# Quantum exchange coupling of two protons in NMR

## Premises

**Student:** The rotational Hamiltonian of a bound H₂ unit contains no spin operator. How can it produce a term $hJ\,\mathbf I_1\cdot\mathbf I_2$ in the NMR Hamiltonian?

**Lecturer:** Through the antisymmetry of the wavefunction, which ties each spatial state to a spin state. We need four premises now, and a fifth when we come to temperature.

1. The two nuclei are protons, identical fermions of spin 1/2. Their spin operators $\mathbf I_1$ and $\mathbf I_2$ are measured in units of $\hbar$, and $J$ and all frequencies $\nu$ in hertz.
2. The electrons stay in a nondegenerate singlet ground state and supply a potential for the nuclei. The H₂ unit is bound side-on to a metal atom, with its midpoint and its length $r$ fixed, and turns in the plane perpendicular to the line from the metal to that midpoint. Proton 1 has azimuth $\varphi$ and proton 2 has azimuth $\varphi+\pi$.
3. The spin-dependent energy is the Zeeman energy in a static field along $z$, with a shielding that depends on the proton's position. Dipolar, spin–rotation and electron-mediated couplings are set to zero.
4. The populated rotational levels lie below the barrier and form doublets. The distance between doublets is large compared with the splitting within each and with the position-dependent part of the Zeeman energy.

The moment of inertia is $m_pr^2/2$, with $m_p$ the proton mass. For a barrier of height $V_2$ I take

$$H_{\rm rot}=-B\frac{d^2}{d\varphi^2}+V_2\sin^2\varphi,\qquad B=\frac{\hbar^2}{m_pr^2},$$

acting on functions of period $2\pi$. Call the position at azimuth 0 site $a$ and the position at azimuth $\pi$ site $b$.

**Student:** You will want different chemical shifts at $a$ and $b$, so the sites are inequivalent. Why then are your two wells equally deep?

**Lecturer:** Because $\varphi$ describes the pair. At $\varphi=0$ proton 1 is at $a$ and proton 2 at $b$. At $\varphi=\pi$ proton 2 is at $a$ and proton 1 at $b$. Both arrangements have one proton at each site, so they differ in the labels alone and have the same energy, however unlike the sites are.

## Even and odd spatial states

**Lecturer:** Let $P_x$ exchange the positions, $P_x\psi(\varphi)=\psi(\varphi+\pi)$. It commutes with $H_{\rm rot}$ and its square is 1, so the eigenfunctions can be chosen even or odd under it. Let $e_n$ be the $n$th even and $o_n$ the $n$th odd eigenfunction, both real and normalised, counted from $n=0$. They make up doublet $n$. Define

$$\bar E_n=\frac{E_n^{\rm odd}+E_n^{\rm even}}{2},\qquad \Delta_n=E_n^{\rm odd}-E_n^{\rm even}.$$

With this convention $\Delta_n$ is positive when the even state is the lower one. Since $P_x=+1$ on $e_n$ and $-1$ on $o_n$, the Hamiltonian within the doublet is

$$H_{\rm rot}=\bar E_n-\frac{\Delta_n}{2}P_x. \tag{1}$$

**Student:** That still has no spin in it.

**Lecturer:** Let $P_s$ exchange the spins. It has eigenvalue $+1$ on the triplet and $-1$ on the singlet:

$$T_+=|{\uparrow\uparrow}\rangle,\quad T_0=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2},\quad T_-=|{\downarrow\downarrow}\rangle,\qquad S=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

The total spin $\mathbf F=\mathbf I_1+\mathbf I_2$ obeys $\mathbf F^2=\tfrac32+2\,\mathbf I_1\cdot\mathbf I_2$. Now $\mathbf F^2$ is 2 on the triplet and 0 on the singlet, so $\mathbf I_1\cdot\mathbf I_2$ is $\tfrac14$ on the triplet and $-\tfrac34$ on the singlet. The operator $\tfrac12+2\,\mathbf I_1\cdot\mathbf I_2$ therefore agrees with $P_s$ on all four basis states, which proves Dirac's identity

$$P_s=\tfrac12+2\,\mathbf I_1\cdot\mathbf I_2. \tag{2}$$

By premise 1, a physical state changes sign when positions and spins are exchanged together: $P_xP_s=-1$. Multiply by $P_s$ and you have $P_x=-P_s$ on physical states. Insert this and (2) into (1):

$$H_{\rm rot}=\bar E_n+\frac{\Delta_n}{2}P_s=\bar E_n+\frac{\Delta_n}{4}+\Delta_n\,\mathbf I_1\cdot\mathbf I_2. \tag{3}$$

Apart from a constant, this is a scalar coupling with

$$hJ_n=\Delta_n. \tag{4}$$

**Student:** Is that the first term of an expansion in $\Delta_n$? And I expected a factor of 2 from the tunnelling matrix element.

**Lecturer:** No expansion was made, because (3) is an identity on the physical states of the doublet. Of the eight products of two spatial and four spin states, antisymmetry admits four: $e_nS$ and the three $o_nT$. Equation (3) gives the triplet the energy $\bar E_n+\Delta_n/2$ and the singlet $\bar E_n-\Delta_n/2$, which are the energies of $o_n$ and $e_n$.

For your factor of 2, form

$$L_n=\frac{e_n+o_n}{\sqrt2},\qquad R_n=\frac{e_n-o_n}{\sqrt2},$$

with the relative sign of $e_n$ and $o_n$ chosen so that $L_n$ is concentrated near $\varphi=0$. Then $R_n=P_xL_n$ is concentrated near $\varphi=\pi$. The tunnelling matrix element is $\langle L_n|H_{\rm rot}|R_n\rangle=-\Delta_n/2$. So $hJ_n$ is $-2$ times that element, and equals the full splitting.

## Spins labelled by site

**Student:** An AB spectrum needs two spins with different resonance frequencies. Identical protons cannot have different frequencies, or the Hamiltonian would tell them apart.

**Lecturer:** The frequency belongs to the position. Let a proton at azimuth $\varphi$ have the Larmor frequency $\nu_0+g(\varphi)/2$, where I take $g(\varphi+\pi)=-g(\varphi)$. With spin up as the lower state, premise 3 gives

$$H_Z=-h\nu_0\,(I_{1z}+I_{2z})-\frac h2\,g(\varphi)\,(I_{1z}-I_{2z}). \tag{5}$$

Both factors of the last term change sign on exchange, so $H_Z$ commutes with $P_xP_s$ and treats the protons alike.

Next, assign to each two-spin state $\chi$ the physical state

$$\Psi_n[\chi]=\frac{L_n\,\chi-R_n\,P_s\chi}{\sqrt2}. \tag{6}$$

Applying $P_xP_s$ turns each product into the other, so (6) is antisymmetric. In the first product proton 1 is at site $a$ and carries the first entry of $\chi$. In the second, proton 2 is at site $a$ and, because of $P_s$, it too carries the first entry. The first entry of $\chi$ is thus the spin at site $a$, and the second is the spin at site $b$. Write $\mathbf I_a$ and $\mathbf I_b$ for the operators acting on these entries.

**Student:** You have renamed the spins. Show me that the matrix elements come out right.

**Lecturer:** Putting $P_s=\mp1$ in (6) gives $\Psi_n[S]=e_nS$ and $\Psi_n[T]=o_nT$, so the map takes an orthonormal basis into an orthonormal basis. The operators $\mathbf I_1\cdot\mathbf I_2$ and $I_{1z}+I_{2z}$ are diagonal in it and become $\mathbf I_a\cdot\mathbf I_b$ and $F_z=I_{az}+I_{bz}$.

The difference $I_{1z}-I_{2z}$ annihilates $T_\pm$ and interchanges $S$ and $T_0$. Within the doublet, the last term of (5) therefore connects $e_nS$ with $o_nT_0$, with matrix element $-h\delta_n/2$, where

$$\delta_n=\int_0^{2\pi}e_n(\varphi)\,g(\varphi)\,o_n(\varphi)\,d\varphi .$$

That is the matrix of $-\tfrac12h\delta_n(I_{az}-I_{bz})$. By premise 4 we treat $g$ to first order and drop its elements between different doublets. Omitting the constant in (3), we obtain

$$\frac{H_n}{h}=-\nu_0F_z-\frac{\delta_n}{2}(I_{az}-I_{bz})+J_n\,\mathbf I_a\cdot\mathbf I_b. \tag{7}$$

This is the AB Hamiltonian, with site frequencies $\nu_0\pm\delta_n/2$.

## The thermal average

**Student:** Each doublet has its own $J_n$. At finite temperature I should then see one spectrum for each doublet, with Boltzmann weights. Why would I average the couplings instead?

**Lecturer:** Your answer holds for a molecule that stays in its doublet. For one that moves between doublets we need the fifth premise.

5. The surroundings cause random jumps at a rate $\Gamma$. A jump leaves the site-labelled spin state $\chi$ unchanged and ends in doublet $n$ with probability

$$p_n=\frac{e^{-\bar E_n/k_BT}}{\sum_m e^{-\bar E_m/k_BT}}.$$

The sum runs over a finite set of doublets with $|\Delta_n|\ll k_BT$, so that one set of weights serves for singlet and triplet.

**Student:** Doesn't the conservation of $\chi$ follow already if the surroundings exert no force on the spins?

**Lecturer:** It requires more. A spin-independent process that takes $L_n$ to $L_m$ also takes $R_n$ to $R_m$, by exchange symmetry, and so turns $\Psi_n[\chi]$ into $\Psi_m[\chi]$. One that takes $L_n$ to $R_m$ turns it into $-\Psi_m[P_s\chi]$, with the site spins swapped. Premise 5 admits the first kind and excludes the second.

Let $\rho_n$ be the spin density matrix of the molecules in doublet $n$, with trace equal to their fraction, and let $\rho=\sum_n\rho_n$. Then

$$\dot\rho_n=-\frac i\hbar[H_n,\rho_n]+\Gamma\,(p_n\rho-\rho_n). \tag{8}$$

Write $\rho_n=p_n\rho+\eta_n$, so that $\sum_n\eta_n=0$, and define $\bar H=\sum_np_nH_n$. When (8) is summed over $n$ the jump terms cancel:

$$\dot\rho=-\frac i\hbar[\bar H,\rho]-\frac i\hbar\sum_n[H_n-\bar H,\eta_n].$$

The deviations $\eta_n$ are driven by the differences $H_n-\bar H$ and decay at the rate $\Gamma$, so they are of order $1/\Gamma$. For fast jumps the last sum tends to zero and $\rho$ evolves under $\bar H$. Since (7) is linear in $J_n$ and $\delta_n$, the operator $\bar H$ has the same form, with

$$J(T)=\frac1h\sum_np_n\Delta_n,\qquad \delta=\sum_np_n\delta_n. \tag{9}$$

**Student:** "Fast" compared with what? The $\Delta_n$ may differ enormously.

**Lecturer:** Set $\delta_n=0$ to isolate their effect, and follow the coherence $c_n=\langle T_0|\rho_n|S\rangle$. With $\omega_n=\Delta_n/\hbar$ and $c=\sum_nc_n$, equation (8) becomes

$$\dot c_n=-i\omega_nc_n+\Gamma(p_nc-c_n).$$

A solution proportional to $e^{\lambda t}$ has $c_n=\Gamma p_nc/(\Gamma+\lambda+i\omega_n)$. Summing over $n$ gives

$$1=\sum_n\frac{p_n}{1+(\lambda+i\omega_n)/\Gamma}.$$

For the slow root, expand to second order in $(\lambda+i\omega_n)/\Gamma$. With $\bar\omega=\sum_np_n\omega_n=2\pi J(T)$,

$$\lambda+i\bar\omega=\frac1\Gamma\sum_np_n(\lambda+i\omega_n)^2+\dots$$

Inserting the leading value $\lambda=-i\bar\omega$ on the right yields

$$\lambda=-i\bar\omega-\gamma+O(\Gamma^{-2}),\qquad \gamma=\frac1\Gamma\sum_np_n(\omega_n-\bar\omega)^2. \tag{10}$$

The coherence oscillates at the averaged frequency and decays at the rate $\gamma$. "Fast" means $|\omega_n-\bar\omega|\ll\Gamma$ for each retained doublet, and the averaged frequency is well defined when also $\gamma\ll|\bar\omega|$.

With the $\delta_n$ restored, the eigenvalues of $(H_n-\bar H)/\hbar$ span the range $\epsilon_n=2\pi\sqrt{(J_n-J)^2+(\delta_n-\delta)^2}$, and "fast" means $\epsilon_n\ll\Gamma$. Each $\eta_n$ is then at most of order $p_n\epsilon_n/\Gamma$. The last sum in the equation for $\dot\rho$ therefore broadens the lines by a rate at most of order $\gamma'=\sum_np_n\epsilon_n^2/\Gamma$, which equals $\gamma$ when all $\delta_n$ are the same.

## The quartet

**Student:** Now derive the four lines, and make clear which sign of the intensity goes with which frequency.

**Lecturer:** The operator $\bar H$ commutes with $F_z$. Hence $T_+$ and $T_-$ are eigenstates, with

$$E(T_\pm)/h=\mp\nu_0+J/4.$$

In the basis $(T_0,S)$ the remaining block is

$$\frac{\bar H}{h}=\begin{pmatrix}J/4&-\delta/2\\-\delta/2&-3J/4\end{pmatrix}=-\frac J4+\frac D2\begin{pmatrix}\cos2\theta&-\sin2\theta\\-\sin2\theta&-\cos2\theta\end{pmatrix},$$

where $D=\sqrt{\delta^2+J^2}$, $\cos2\theta=J/D$ and $\sin2\theta=\delta/D$. The last matrix has eigenvalues $\pm1$, and the upper and lower eigenstates are

$$u=\cos\theta\,T_0-\sin\theta\,S,\qquad E_u/h=-J/4+D/2,$$

$$l=\sin\theta\,T_0+\cos\theta\,S,\qquad E_l/h=-J/4-D/2.$$

Let a weak transverse radio-frequency field couple equally to both spins. By the golden rule, the strength of a transition $i\to f$ that lowers $F_z$ is $w=|\langle f|F_-|i\rangle|^2$, with $F_-=F_x-iF_y$. The ladder relations are

$$F_-T_+=\sqrt2\,T_0,\qquad F_-T_0=\sqrt2\,T_-,\qquad F_-S=0.$$

So $u$ and $l$ take part through their $T_0$ components, with strengths $2\cos^2\theta=1+J/D$ and $2\sin^2\theta=1-J/D$. The frequencies are the differences $(E_f-E_i)/h$:

| Transition | Frequency | Strength $w$ |
|---|---|---|
| $l\to T_-$ | $\nu_0+(D+J)/2$ | $1-J/D$ |
| $T_+\to u$ | $\nu_0+(D-J)/2$ | $1+J/D$ |
| $u\to T_-$ | $\nu_0-(D-J)/2$ | $1+J/D$ |
| $T_+\to l$ | $\nu_0-(D+J)/2$ | $1-J/D$ |

With two independent signs $\sigma,\tau=\pm1$, the table reads

$$\nu=\nu_0+\sigma\frac J2+\frac\tau2\sqrt{\delta^2+J^2},\qquad w=1-\sigma\tau\frac{J}{\sqrt{\delta^2+J^2}}. \tag{11}$$

**Student:** Those are squared matrix elements. A signal also contains a population difference.

**Lecturer:** If $D\ll\nu_0$ and $h\nu_0\ll k_BT$, that difference is $h\nu_0/4k_BT$ to leading order for all four lines, and the relative intensities are the $w$. Equations (9) and (11) thus describe the spectrum under premises 1 to 5 and these two inequalities, provided that $\epsilon_n\ll\Gamma$ for each retained doublet and that $\gamma'/2\pi$ is small compared with the line spacings.

Three consequences follow from (11). Reversing the sign of $J$ is the same as relabelling $\sigma$, so the pattern determines $|J|$ and leaves the sign open. Each outer line lies $|J|$ from the inner line on the same side. And for $J>0$ the identity $D^2-J^2=\delta^2$ gives the separation of the inner lines and the strength of each outer line as

$$D-J=\frac{\delta^2}{D+J},\qquad 1-\frac JD=\frac{\delta^2}{D(D+J)}. \tag{12}$$

Both tend to zero as $J/\delta$ grows, leaving a single line at $\nu_0$.

The outer lines fade faster than the inner lines merge, as you see when the two strengths and the inner separation $(D-J)/\delta$ are plotted against $J/\delta$ at fixed $\delta$. For $J\ll\delta$ all four lines have strength close to 1 and the inner pair is about $\delta$ apart, while for $J\gg\delta$ the inner lines take nearly all the strength, 2 each. The vertical line marks $J/\delta$ = 0.65, the value for the stretched model complex treated below, which lies in the crossover between these limits.

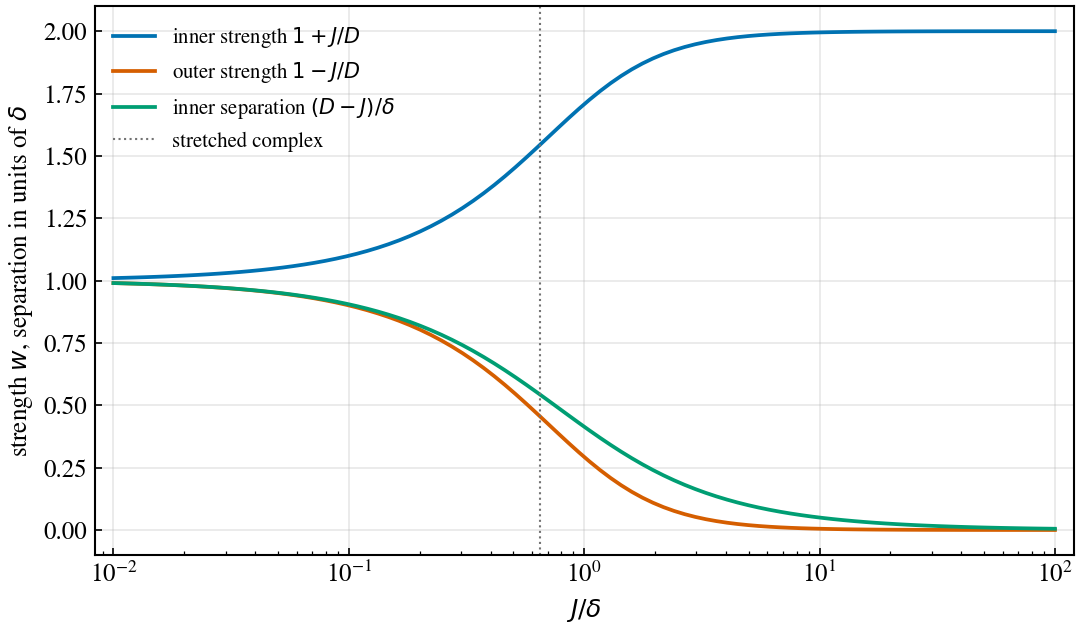

## The same splitting seen by neutrons

**Student:** Then a large splitting hides itself from NMR. What would still measure it?

**Lecturer:** A probe that acts differently on the two protons. Take a neutron of spin $\mathbf s$ in zero field, scattered in the Born approximation with wave-vector transfer $\mathbf Q$. Give each proton the scattering-length operator $A_0+A_1\,\mathbf s\cdot\mathbf I_j$, with constants $A_0$ and $A_1$. For protons at $\pm\mathbf r/2$ the amplitude operator is

$$\sum_{j}(A_0+A_1\,\mathbf s\cdot\mathbf I_j)\,e^{i\mathbf Q\cdot\mathbf r_j}=(2A_0+A_1\,\mathbf s\cdot\mathbf F)\cos\frac{\mathbf Q\cdot\mathbf r}{2}+iA_1\,\mathbf s\cdot(\mathbf I_1-\mathbf I_2)\sin\frac{\mathbf Q\cdot\mathbf r}{2}.$$

The last term is odd under both spatial and spin exchange, so it connects $e_0S$ with $o_0T$. For a molecule that stays in the lowest doublet, the neutron loses or gains $\Delta_0$ in that transition, by energy conservation. The scattering then has lines at energy transfers $\pm\Delta_0=\pm hJ_0$, set by the same quantity as the coupling in (4). With fast jumps and $\gamma\ll|\bar\omega|$, the singlet–triplet coherence that the neutron excites oscillates at $\bar\omega$ by (10), and the lines lie at $\pm hJ(T)$.

## Numerical illustration: a model tungsten dihydrogen complex

**Student:** Put in numbers, then. Can one complex show both a neutron line and a quartet?

**Lecturer:** Take an H₂ unit on a tungsten atom, with assumed values $r$ = 0.8 Å and $V_2$ = 100 meV, and an assumed shift difference $\delta$ = 2000 Hz at a spectrometer frequency $\nu_0$ = 500 MHz. We take $\delta_n=\delta$ in every retained doublet. The results belong to this model.

In the basis $e^{im\varphi}/\sqrt{2\pi}$, the relation $\sin^2\varphi=\tfrac12-\tfrac14(e^{2i\varphi}+e^{-2i\varphi})$ gives

$$\langle m|H_{\rm rot}|m\rangle=Bm^2+\frac{V_2}{2},\qquad\langle m\pm2|H_{\rm rot}|m\rangle=-\frac{V_2}{4}.$$

Since $P_x$ multiplies a basis function by $(-1)^m$, even $m$ give the even levels and odd $m$ the odd levels. Diagonalising the two blocks for $|m|$ up to 31, with $B$ = 6.48 meV, gives

$\Delta_0$ = 0.155 meV, or $J_0$ = 37.5 GHz.

The next doublet lies 43.1 meV higher. At 10 K its Boltzmann factor is 1.8 × 10⁻²², so we keep the lowest doublet and use (7) with $J=J_0$.

The neutron lines lie at ±0.155 meV. Here $J$ exceeds $\nu_0$, so I quote the strengths $w$, which do not depend on populations. By (12) the inner lines are 5.3 × 10⁻⁵ Hz apart, and each outer transition has strength 1.4 × 10⁻¹⁵ out of a total of 4. The quartet has collapsed.

**Student:** Then what must change for your quartet to appear?

**Lecturer:** $J$ must come down to the size of $\delta$. Stretch the same model to an assumed $r$ = 1.5 Å and raise the barrier to an assumed 300 meV, keeping $\delta$ and $\nu_0$. Now $B$ = 1.84 meV, and at $T$ = 80 K the four lowest doublets give:

| $n$ | $\bar E_n-\bar E_0$ (meV) | $\Delta_n/h$ (Hz) | $p_n$ | $p_n\Delta_n/h$ (Hz) |
|---|---|---|---|---|
| 0 | 0 | 1480 | 0.9986 | 1480 |
| 1 | 45.1 | −1.36 × 10⁵ | 0.00144 | −195 |
| 2 | 88.2 | 5.77 × 10⁶ | 2.77 × 10⁻⁶ | 16.0 |
| 3 | 129 | −1.50 × 10⁸ | 7.40 × 10⁻⁹ | −1.11 |

**Student:** Two of those splittings are negative.

**Lecturer:** In doublets 1 and 3 the odd state lies below the even one, and (9) takes each $\Delta_n$ with its sign. The sum is $J(T)$ = 1300 Hz, smaller than $J_0$. Including the next two doublets changes it by less than one part in a thousand.

**Student:** And are the conditions of the average met?

**Lecturer:** The largest retained splitting has $|\Delta_3|/k_BT$ = 9.0 × 10⁻⁵. With an assumed jump rate $\Gamma$ = 10¹² s⁻¹, the largest $|\omega_n-\bar\omega|/\Gamma$ is 9.4 × 10⁻⁴. Equation (10) gives $\gamma$ = 0.011 s⁻¹, against $\bar\omega$ = 8160 s⁻¹. Since the $\delta_n$ are equal, $\gamma'=\gamma$, and the line spacings in angular frequency are $\bar\omega$ and $2\pi(D-J)$ = 6830 s⁻¹. For the intensities, $D/\nu_0$ = 4.8 × 10⁻⁶ and $h\nu_0/k_BT$ = 3.0 × 10⁻⁴. Each inequality is satisfied.

The neutron lines of the stretched complex have moved in to $\pm hJ(T)$ = ±5.37 × 10⁻⁹ meV. Its NMR spectrum, with $D$ = 2380 Hz, is an AB quartet: two inner lines at ±543 Hz from $\nu_0$, each of intensity 1.54, and two outer lines at ±1840 Hz, each of intensity 0.456.